# Appendix: Limits and scaling of the resistivity reduction by a depinning interlayer

## 1. Model and conventions

An insulating interlayer of thickness $t$ between a metal and an n-type semiconductor is taken to act in two ways: it lowers the Schottky barrier by weakening Fermi-level pinning, and it obliges the electrons to tunnel. Energies are measured from the equilibrium Fermi level, $q$ is the elementary charge and $T$ is the temperature. The model has four premises.

**Premise 1: depinning.** The barrier $\Phi$, the height of the semiconductor's conduction-band edge at the interface at zero bias, relaxes exponentially with thickness:

$$\Phi(t)=\Phi_\infty+\Delta\,e^{-t/b}. \tag{1}$$

Here $\Phi_\infty>0$ is the depinned limit, $\Delta>0$ is the removable part of the barrier and $b$ is the depinning length. The bare contact has $\Phi_0=\Phi_\infty+\Delta$.

**Premise 2: thermionic supply.** The semiconductor is non-degenerate and depleted beneath the contact, and has a parabolic, spin-degenerate band of mass $m_s$. Each side of the contact stays in internal equilibrium. Let $E$ be the energy of an electron less its transverse kinetic energy. The electron crosses the depletion layer without scattering if $E>\Phi$ and is reflected otherwise.

**Premise 3: tunnelling.** The interlayer is a rectangular barrier whose top lies a height $U$ above the band edge at the interface. With a tunnelling mass $m_i$ and $\kappa=\sqrt{2m_iU}/\hbar$, the transmission is taken as the WKB exponential with unit prefactor,

$$D(E)=\exp\left[-2\kappa t\sqrt{1-(E-\Phi)/U}\right],$$

for $\Phi<E<\Phi+U$, and as 1 at higher energies.

**Premise 4: constant parameters.** The layer is laterally uniform, $t$ is a continuous variable, and $\Phi_\infty$, $\Delta$, $b$, $U$ and the masses depend on neither $t$ nor $T$.

The specific contact resistivity is $\rho=(dJ/dV)^{-1}$ at $V=0$, with $J$ the current density and $V$ the bias. The electron flux per unit $E$ and per unit transverse energy is $4\pi m_s/h^3$ times the occupation. A small bias makes the occupations on the two sides differ by $-qVf'$, where $f(E)=1/(e^{E/k_BT}+1)$. Integrating $-f'$ over the transverse energy returns $f(E)$, so that

$$\frac1\rho=\frac{4\pi q^2m_s}{h^3}\int_\Phi^\infty D(E)\,f(E)\,dE. \tag{2}$$

## 2. Dimensional analysis

The prefactor of Eq. (2) cancels in the ratio $R=\rho(t)/\rho(0)$ to the bare contact at the same temperature. Seven quantities remain: $t$, $b$, $\kappa$, $\Delta$, $\Phi_\infty$, $U$ and $k_BT$. They involve two dimensions, length and energy, so $R$ depends on five groups:

$$x=\frac tb,\quad a=2\kappa b,\quad z=\frac{\Delta}{k_BT},\quad \varphi=\frac{\Phi_\infty}{k_BT},\quad u=\frac{k_BT}{U}. \tag{3}$$

The group $a$ is the tunnelling exponent of one depinning length, and $z$ is the removable barrier in thermal units.

For $e^{-\varphi}\to0$ the occupation becomes a Boltzmann factor. For $u\to0$ the transmission is $e^{-2\kappa t}$ across the thermal range of energies. Equation (2) then gives

$$\rho(t)=\rho_T\exp\left[2\kappa t+\frac{\Phi(t)}{k_BT}\right],\qquad \rho_T=\frac{h^3}{4\pi q^2m_sk_BT}, \tag{4}$$

and $\varphi$ and $u$ drop out of the ratio:

$$\ln R=ax-z\,(1-e^{-x})=a\left[x-r\,(1-e^{-x})\right],\qquad r=\frac za. \tag{5}$$

The single number $r$ fixes the shape of $\ln R$ as a function of $x$, and $a$ fixes its amplitude. The number $r$ is a ratio of lengths and also a ratio of temperatures:

$$r=\frac{\ell}{b}=\frac{T_c}{T},\qquad \ell=\frac{\Delta}{2\kappa k_BT},\qquad T_c=\frac{\Delta}{ak_B}.$$

The length $\ell$ is the thickness whose tunnelling exponent equals $z$. Sections 3 to 6 treat Eqs. (4) and (5), so every limit there is taken after the limits in $\varphi$ and $u$. Section 7 restores these two groups to first order.

## 3. The optimum

The slope of Eq. (5) is $a-ze^{-x}$ and its curvature is $ze^{-x}>0$. The function is therefore convex and starts with slope $a-z$. For $z\le a$ any layer raises the resistivity, and the best contact is the bare one. For $z>a$ there is a single minimum, at

$$t_*=b\ln\frac za,\qquad R_*=e^{\,a-z}\left(\frac za\right)^{a}. \tag{6}$$

Inserting $t_*$ into Eq. (1) gives the barrier left above the depinned limit:

$$\Phi(t_*)-\Phi_\infty=\Delta\,\frac az=a\,k_BT. \tag{7}$$

This residue does not depend on $\Delta$. At the minimum of Eq. (4) the barrier falls at the rate $-d\Phi/dt=2\kappa k_BT$, and under Eq. (1) that rate is the remaining excess divided by $b$.

Define the gain $G=-\ln R_*$, so that the resistivity falls by the factor $e^G$, and set $G=0$ for $z\le a$. Above threshold,

$$G=z-a-a\ln r=a\,(r-1-\ln r). \tag{8}$$

The term $z$ is the ideal gain, from removing all of $\Delta$ with no tunnelling. From it are subtracted $a$ for the residual barrier and $a\ln r=2\kappa t_*$ for tunnelling. The ideal contact would have the resistivity $\rho_\infty=\rho_Te^{\varphi}$, and the optimised contact lies above this floor by the two losses:

$$\rho_*=\rho_\infty\,(e\,r)^a. \tag{9}$$

Differentiating Eq. (8) gives $\partial G/\partial z=1-1/r$ and $\partial G/\partial a=-\ln r$. The logarithmic sensitivities follow:

$$\frac{\partial G}{\partial\ln\Delta}=-\frac{\partial G}{\partial\ln T}=z-a,\qquad \frac{\partial G}{\partial\ln\kappa}=\frac{\partial G}{\partial\ln b}=-2\kappa t_*. \tag{10}$$

The gain thus rises with $\Delta$ and falls with each of $T$, $\kappa$ and $b$.

## 4. Regimes of the dimensionless groups

### Near threshold

Put $r=1+\epsilon$ with $0<\epsilon\ll1$. Equation (8) can be written $G=a\int_0^\epsilon s\,ds/(1+s)$, and expanding the integrand gives

$$G=\frac{(z-a)^2}{2a}\left[1-\frac23\epsilon+O(\epsilon^2)\right],\qquad t_*=b\left[\epsilon-\frac{\epsilon^2}{2}+O(\epsilon^3)\right]. \tag{11}$$

The optimum thickness opens linearly and the gain quadratically. Both $G$ and $\partial G/\partial z$ are continuous at threshold, while $\partial^2G/\partial z^2$ jumps from 0 to $1/a$. Since the integrand is less than $s$, the leading term $a\epsilon^2/2$ is an upper bound on $G$ for every $r>1$.

### Far above threshold

The fraction of the ideal gain that the layer attains is

$$\eta=\frac Gz=1-\frac{1+\ln r}{r}. \tag{12}$$

Its derivative is $\ln r/r^2>0$, so $\eta$ rises monotonically from 0 at threshold to 1 as $r\to\infty$. The leading form at large $r$ is $G\simeq z$, a second upper bound, and its relative correction is $-(1+\ln r)/r$. The limit $\eta\to1$ concerns the logarithm of the ratio. By Eq. (9), $R_*$ exceeds $e^{-z}$ by the factor $(er)^a$, which grows without bound as $z\to\infty$ at fixed $a$.

### Crossovers in $r$

Three values of $r$ mark the passage between these regimes.

- At $r=e$ the two losses are equal and $t_*=b$. Below this value the residual barrier is the larger loss, and above it tunnelling is.
- The leading forms $a\epsilon^2/2$ and $ar$ cross where $(r-1)^2=2r$, at $r=2+\sqrt3$. There each exceeds $G$ by the factor 2.64.
- Half of the ideal gain is reached where $r=2(1+\ln r)$, whose root above threshold is $r_{1/2}$ = 5.36.

### Small and large $a$

The condition $G=1$, a reduction by the factor $e$, falls in different regimes according to the size of $a$. For $a\gg1$ it is met near threshold. Solving $\epsilon^2/2-\epsilon^3/3=1/a$ by iteration gives

$$z=a+\sqrt{2a}+\frac23+O(a^{-1/2}).$$

For $a\ll1$ it is met at large $r$. One iteration of $z=1+a\,[1+\ln(z/a)]$, starting from $z=1$, gives

$$z\simeq1+a\,(1-\ln a).$$

A reduction by $e$ therefore needs a removable barrier of about $k_BT$ when $a$ is small, and of about $a\,k_BT$ when $a$ is large.

## 5. Regimes of the physical parameters

Each of $\Delta$, $\kappa$, $b$ and $T$ has a threshold value at which $r=1$ with the other three held fixed. The last three must lie below their thresholds, so for them write $r=1/(1-w)$ and expand in $w$. When $\kappa$ or $b$ varies, $z$ is constant and $G=z\,[w+(1-w)\ln(1-w)]$. When $T$ varies, $a$ is constant and $G=a\,[w/(1-w)+\ln(1-w)]$. The table gives the leading term and the first correction.

| Parameter | Threshold | Gain $G$ | Thickness $t_*$ |
|---|---|---|---|
| $\Delta=\Delta_c(1+\epsilon)$ | $\Delta_c=ak_BT$ | $a(\epsilon^2/2-\epsilon^3/3)$ | $b(\epsilon-\epsilon^2/2)$ |
| $\kappa=\kappa_c(1-w)$ | $\kappa_c=z/(2b)$ | $z(w^2/2+w^3/6)$ | $b(w+w^2/2)$ |
| $b=\ell(1-w)$ | $\ell$ | $z(w^2/2+w^3/6)$ | $\ell(w-w^2/2)$ |
| $T=T_c(1-w)$ | $T_c$ | $a(w^2/2+2w^3/3)$ | $b(w+w^2/2)$ |

### Large removable barrier

At fixed $\Phi_\infty$ the bare resistivity grows as $e^{\Delta/k_BT}$, whereas Eq. (9) gives $\rho_*\propto\Delta^a$. Optimising the layer turns an exponential dependence on the pinning into a power law. Each doubling of $\Delta$ adds $b\ln2$ to the optimum thickness and multiplies $\rho_*$ by $2^a$.

### Small decay constant or depinning length

The gain depends on $\kappa$ and $b$ through their product. As $a\to0$ at fixed $z$, expanding $(er)^a$ gives

$$R_*=e^{-z}\left[1+a\left(1+\ln\frac za\right)+O(a^2\ln^2a)\right]. \tag{13}$$

The total loss $a\,[1+\ln(z/a)]$ increases from 0 to $z$ as $a$ goes from 0 to $z$. For $z>1$ it therefore equals 1 at a single value $a_\times$. For $a<a_\times$ the optimised contact is within a factor $e$ of the floor $\rho_\infty$.

The thickness distinguishes the two parameters. As $\kappa\to0$, $t_*=b\ln(\kappa_c/\kappa)$ diverges logarithmically. As a function of $b$, however, $t_*=b\ln(\ell/b)$ vanishes both for $b\to0$ and at $b=\ell$. Its derivative $\ln(\ell/b)-1$ is zero at $b=\ell/e$, which is the crossover $r=e$. Whatever the depinning length,

$$t_*\le\frac{\ell}{e}=\frac{\Delta}{2e\,\kappa k_BT}. \tag{14}$$

### Low and high temperature

If the thickness is optimised afresh at each temperature, $t_*=b\ln(T_c/T)$ diverges logarithmically as $T\to0$ and vanishes at $T_c$. For $T<T_c$, Eq. (9) reads

$$\rho_*=\rho_T\,e^{\Phi_\infty/k_BT}\left(\frac{eT_c}{T}\right)^a.$$

Define the activation energy as $E_a=d\ln(\rho_*T)/d(1/k_BT)$, where the factor $T$ removes the temperature dependence of $\rho_T$. Then

$$E_a=\Phi_\infty+a\,k_BT, \tag{15}$$

which is the barrier at the optimum. It tends to $\Phi_\infty$ at low temperature and joins the bare value $\Phi_0$ continuously at $T_c$. The two terms are equal at $T_\times=\Phi_\infty/(ak_B)$, which lies below $T_c$ if $\Phi_\infty<\Delta$. Below $T_\times$ the Arrhenius factor supplies the larger part of $E_a$, and between $T_\times$ and $T_c$ the power law does.

## 6. Departures from the optimum

### Thickness window

Put $y=(t-t_*)/b$. Since $ze^{-x}=ae^{-y}$, Eq. (5) becomes

$$\ln\frac{R}{R_*}=a\,(y+e^{-y}-1),\qquad y\ge-\ln r. \tag{16}$$

The profile about the minimum does not depend on $z$. Let a factor $K>1$ above the minimum be tolerated, with $\ln K\le G$ so that the thin edge of the window lies at $t\ge0$. The edges $y_\pm$ solve $y+e^{-y}-1=\lambda$, where $\lambda=(\ln K)/a$.

For $\lambda\ll1$, set $p=\sqrt{2\lambda}$ and invert the series $y^2/2-y^3/6+y^4/24-\dots=p^2/2$. This gives $y_\pm=\pm p+p^2/6\pm p^3/36+O(p^4)$. The centre of the window lies on the thick side of the optimum, by $b\lambda/3$ to leading order, and the width is

$$\delta t=2\sqrt{\frac{b\ln K}{\kappa}}\left[1+\frac{\lambda}{18}+O(\lambda^2)\right]. \tag{17}$$

For $\lambda\gg1$, iterate $y_+=\lambda+1-e^{-y_+}$ and $-y_-=\ln(\lambda+1-y_-)$. The results are $y_+\simeq\lambda+1-e^{-\lambda-1}$ and $-y_-\simeq\ln\lambda+(1+\ln\lambda)/\lambda$, so that

$$\delta t=\frac{\ln K}{2\kappa}+b\left[1+\ln\lambda+O\!\left(\frac{\ln\lambda}{\lambda}\right)\right]. \tag{18}$$

At large $a$ the width scales as the geometric mean of $b$ and $1/\kappa$, and at small $a$ it scales as $1/\kappa$. The leading terms, $2b\sqrt{2\lambda}$ and $b\lambda$, cross at $\lambda=8$.

### Break-even thickness

The resistivity returns to its bare value at the thickness $t_1=bx_1$, where $x_1$ is the positive root of $x_1=r(1-e^{-x_1})$. In terms of the principal branch $W_0$ of the Lambert function,

$$x_1=r+W_0(-re^{-r}). \tag{19}$$

Near threshold the equation reads $1+\epsilon=1+x_1/2+x_1^2/12+\dots$, so $x_1\simeq2\epsilon-2\epsilon^2/3$, twice the optimum to leading order. At large $r$, one iteration from $x_1=r$ gives $t_1\simeq\ell\,(1-e^{-r})$. Because $1-e^{-x_1}<1$, no layer thicker than $\ell$ improves the contact.

### A fixed layer at another temperature

Let the layer be optimised at a design temperature $T_d<T_c$, with $r_d=T_c/T_d$, and operated at $T<T_c$. Its offset from the optimum is then $y=\ln(T/T_d)$, and Eq. (16) gives the penalty

$$\ln\frac{R}{R_*}=a\left(\ln\frac{T}{T_d}+\frac{T_d}{T}-1\right), \tag{20}$$

which is of second order in $T-T_d$. By Eq. (5) this layer has $\ln R=a\ln r_d-z\,(1-1/r_d)$. It improves on the bare contact for temperatures below

$$T_b=T_d\,\frac{r_d-1}{\ln r_d}. \tag{21}$$

## 7. Leading corrections in $u$ and $\varphi$

Because $\ln R$ is stationary at the optimum, a small added term changes the minimum, to first order, by its value at $t_*$.

**Energy dependence of tunnelling.** With $\xi=(E-\Phi)/k_BT$, the transmission at fixed $a$ and $x$ is $D=e^{-ax}\,[1+axu\xi/2+O(u^2)]$. The Boltzmann average of $\xi$ is 1, and the energies above the top of the tunnel barrier carry the weight $e^{-1/u}$, which contributes to no power of $u$. Hence $\ln R$ changes by $-axu/2$, as if $a$ were replaced by $a(1-u/2)$. The optimum thickness grows by $bu/2$ and the gain by

$$\delta G_u=\frac u2\,a\ln r=u\,\kappa t_*. \tag{22}$$

**Fermi statistics.** For constant $D$, the integral of $f$ in Eq. (2) is $k_BT\ln(1+e^{-\beta})$ with $\beta=\Phi/k_BT$. Expanding in $e^{-\beta}$ adds $e^{-\beta}/2$ to $\ln\rho$. The optimised contact has $\beta=\varphi+a$ and the bare one has $\beta=\varphi+z$, so

$$\delta G_\varphi=-\tfrac12\,e^{-\varphi}\left(e^{-a}-e^{-z}\right). \tag{23}$$

The two corrections have opposite signs.

## 8. Silicon nitride on n-type germanium

Consider a model of a silicon nitride interlayer on n-type germanium at $T$ = 400 K. The germanium band gap is the compiled value of 0.66 eV at 300 K (Wing 2021). The bare contact is assumed to pin the Fermi level 0.1 eV above the valence-band edge. This gives $\Phi_0$ = 0.560 eV, which premise 4 carries over to other temperatures.

The other parameters are also assumed: $\Phi_\infty$ = 0.15 eV, $b$ = 0.4 nm, $U$ = 1.5 eV, and masses $m_i$ and $m_s$ of 0.3 and 0.5 free-electron masses. All results below belong to this model and are not measured properties of the two materials.

### Scales and optimum

The inputs give $\Delta$ = 0.410 eV, $\kappa$ = 3.44 nm⁻¹ and $\ell$ = 1.73 nm. The groups are $z$ = 11.9, $a$ = 2.75 and $r$ = 4.33. The thresholds, besides $b=\ell$, are $\Delta_c$ = 0.0948 eV, $\kappa_c$ = 14.9 nm⁻¹ and $T_c$ = 1730 K.

The optimum thickness is 0.586 nm, and it leaves 94.8 meV of barrier above the depinned limit. From the ideal gain of 11.9, the residual barrier takes 2.75 and tunnelling takes 4.03, leaving $G$ = 5.12. The resistivity falls by a factor of 167, from 0.0408 Ω cm² to 2.44 × 10⁻⁴ Ω cm². The floor $\rho_\infty$ is 2.78 × 10⁻⁷ Ω cm².

The contact lies in the crossover region, with $2+\sqrt3<r<r_{1/2}$ and $\eta$ = 0.430. The leading forms for small and large $r$ give gains of 15.2 and 11.9, both more than twice the value from Eq. (8). By Eq. (10), the sensitivity of $G$ is 9.15 to $\ln\Delta$ and −4.03 to $\ln b$ or $\ln\kappa$.

### Thickness tolerance

For $K$ = 2, $\lambda$ is 0.252, on the small side of the crossover at 8. The roots of Eq. (16) put the window between 0.332 and 0.908 nm. Its width is 0.576 nm; Eq. (17) gives 0.568 nm at leading order and 0.576 nm with the first correction. The break-even thickness is 1.71 nm.

### Depinning length

The table varies the assumed $b$ at 400 K, and its third row is $b=\ell/e$.

| $b$ (nm) | $a$ | $r$ | $t_*$ (nm) | Reduction $e^G$ |
|---|---|---|---|---|
| 0.1 | 0.687 | 17.3 | 0.285 | 1.04 × 10⁴ |
| 0.4 | 2.75 | 4.33 | 0.586 | 167 |
| 0.637 | 4.38 | 2.72 | 0.637 | 23.2 |
| 1.2 | 8.25 | 1.44 | 0.439 | 1.87 |

The reduction spans more than three decades, while $t_*$ varies by less than a factor of three and peaks at the bound of Eq. (14). In the last row $w$ = 0.307, and the two-term expansion of Section 5 gives a gain of 0.616, against 0.627 from Eq. (8). The opposite regime, that of Eq. (13), lies below $a_\times$ = 0.196, which corresponds to $b$ = 0.0285 nm.

The minimum of $R$ becomes steadily shallower as $b$ grows, while its position moves out to $\ell/e$ = 0.637 nm and then turns back. The curves show Eq. (5) against thickness for the four depinning lengths of the table, with $T$ = 400 K, $\Delta$ = 0.410 eV and $\kappa$ = 3.44 nm⁻¹ held fixed. Each returns to the bare value $R=1$ at a thickness below $\ell$ = 1.73 nm, and this break-even thickness approaches $\ell$ as $b$ shrinks.

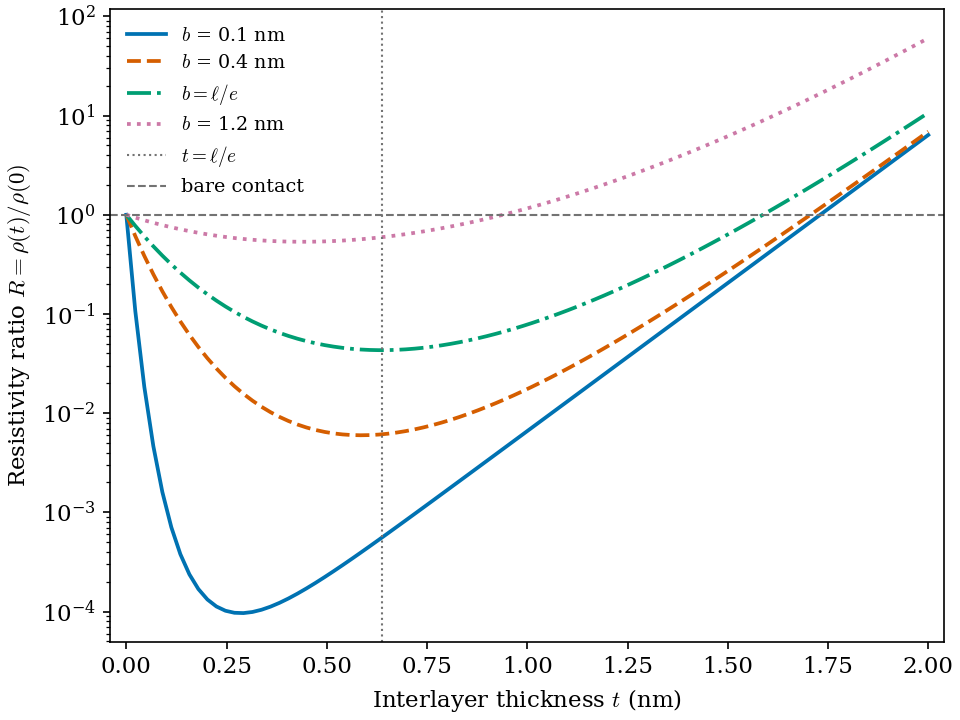

### Temperature

With $b$ = 0.4 nm, the next table compares a layer optimised at each temperature with one fixed at the optimum for $T_d$ = 400 K.

| $T$ (K) | $z$ | $t_*$ (nm) | $ak_BT$ (meV) | Reduction, optimised | Reduction, fixed |
|---|---|---|---|---|---|
| 300 | 15.9 | 0.701 | 71.1 | 3990 | 3520 |
| 400 | 11.9 | 0.586 | 94.8 | 167 | 167 |
| 500 | 9.52 | 0.497 | 118 | 28.6 | 26.8 |

Heating across this range shrinks the best reduction by a factor of 140. Keeping the thickness fixed costs, by Eq. (20), factors of 1.13 at the cold end and 1.07 at the hot end. The model's crossover $T_\times$ = 633 K and break-even temperature $T_b$ = 908 K both lie above the range. At 400 K, Eq. (15) gives an activation energy of 0.245 eV.

### Size of the corrections

At 400 K the remaining groups are $u$ = 0.0230 and $\varphi$ = 4.35. Equations (22) and (23) give $\delta G_u$ = 0.0463 and $\delta G_\varphi$ = −4.12 × 10⁻⁴, so the energy dependence of tunnelling is the larger correction. Together they raise the gain from 5.118 to 5.164. Numerical integration of Eq. (2), with the full transmission and the Fermi function, gives $-\ln R$ = 5.166 at the thickness $t_*$ of Eq. (6), a reduction by a factor of 175.